# Prediction: the same solder drops at ten times gravity

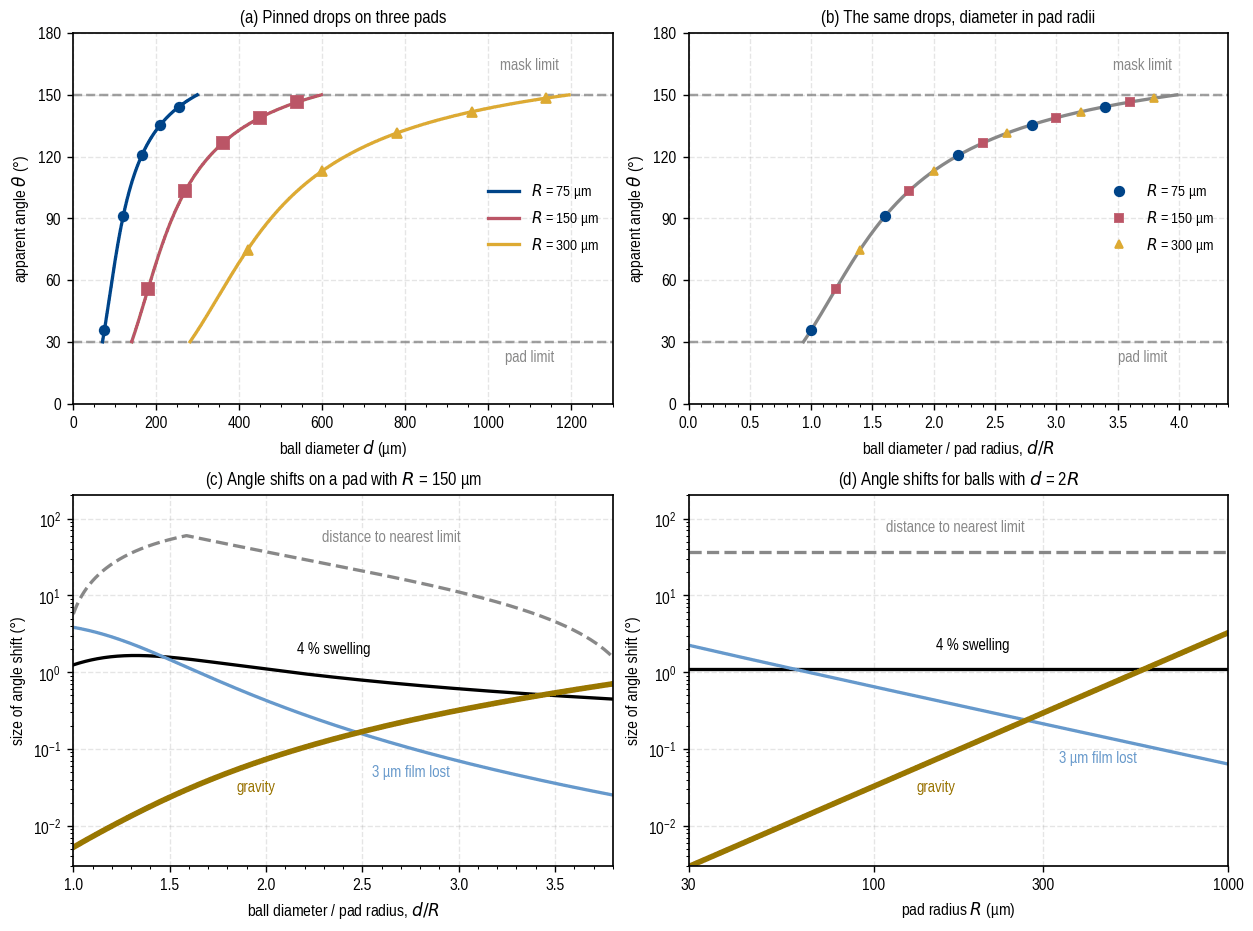

The figure describes molten solder drops on round metal pads of radius $R$, each made from a ball of diameter $d$. The contact line stays at the pad edge as long as the apparent angle $\theta$ lies between the pad limit and the mask limit. These limits, 30° and 150°, are rough typical Young angles for solder on fluxed copper and on a polymer mask. Panels (a) and (b) treat the drops as weightless spherical caps. Panels (c) and (d) show how far three disturbances would shift the angle, with gravity taken to first order and with assumed sizes for swelling and film loss.

**The change.** Let the drops melt under a steady acceleration of $10g$, directed into the board. Surface tension, Young angles, swelling and film loss stay as they are. Everything below about $10g$ is a prediction.

## Where swelling stops being the largest shift

To first order, the gravity shift is proportional to the acceleration. The olive lines in (c) and (d) therefore rise by exactly one decade, and the other lines stay put.

Panel (d) turns this lift into a length. There the olive line climbs two decades for each decade of pad radius, because the shift follows $\rho g R^2/\gamma$, with density $\rho$ and surface tension $\gamma$. Raising such a line by a factor of 10 is the same as moving it left by $\sqrt{10}\approx3.2$. Find where olive crosses black and divide that radius by 3.2: **the new crossing falls between 150 and 200 µm.**

Between the blue–black crossing and the olive–black crossing, swelling is the largest of the three shifts. At $1g$ this window spans nearly a factor of ten in pad radius. At $10g$ it should span about a factor of three, all of it lost from the large-pad side.

The same construction tells when the window closes. Its right edge must move left by the whole present width, and the acceleration grows as the square of that factor. The result is a little under $100g$. Beyond that, for balls with $d=2R$, either film loss or gravity is the largest shift on every pad.

## Which drops leave their pads

A large shift matters only if it uses up the distance to a limit. Gravity raises the angle, so the limit at risk is the mask limit. This is the nearest limit everywhere to the right of the dashed peak in (c).

For $R=150$ µm, lift the olive line in (c) by a decade and follow it to the right. At $1g$ it stays below the dashed line over the whole panel. At $10g$ the two should cross near $d/R\approx3.4$–$3.5$, at a shift of about 5°. The largest ball held at this pad edge then has a diameter a little above 500 µm. Compare that with the right-hand end of the salmon curve in (a).

The other pads need no new calculation. At fixed $d/R$ the gravity shift scales as $R^2$, while the dashed line does not depend on $R$. The olive line of (c) can therefore be reused with these factors:

| Pad radius | Multiply olive in (c) by |
|---:|---:|
| 75 µm | $10/4=2.5$ |
| 150 µm | $10$ |
| 300 µm | $10\times4=40$ |

Now test the markers of (b) one by one. The salmon square at $d/R=3.6$ has an olive reading of about 0.6°, which becomes 6°, against some 3.5° of room. It leaves the edge. The yellow triangle at 3.2 reads about 0.4°, which becomes 16°, against about 8°. It leaves too, and so does the triangle beyond it. The triangle at 2.6 stays, as do all the blue circles.

**Prediction for panel (a): blue loses no pinned drop, salmon loses one, and yellow loses two.** The lost drops should not appear above the mask limit. Their contact lines move out over the mask until the angle has fallen back to 150°, so their markers should lie on the upper dashed line, with base radii larger than the pad.

One of these losses does not need the extra acceleration. For the outermost yellow triangle, the $1g$ factor is 4. The olive reading of 0.7° becomes 2.8°, against about 1.6° of room. With ordinary gravity included, that drop should already have spread onto the mask.

## What happens to the single curve

The markers in (b) share one curve because a weightless cap has no length scale except the pad. Gravity adds another, the capillary length $\sqrt{\gamma/\rho g}$, and the curve should split with the largest pad on top. At $d/R=2$ and $10g$, the yellow triangle rises by about 3° and a blue circle there would rise by about 0.2°. That split is smaller than a marker. At $d/R=2.6$ the yellow triangle rises by nearly 8°, which would be plain to see.

## Range of the prediction

The estimate is safest where $\rho gR^2/\gamma$ is small. At $10g$ this ratio is about 0.03 for $R=150$ µm and 0.12 for 300 µm, but 1.4 at the right edge of (d). There the lifted olive line should no longer be read as a straight line. For small pads the scale is clear: at $R=75$ µm and $d=2R$, even $10g$ shifts the angle by less than a fifth of what 4 % swelling does.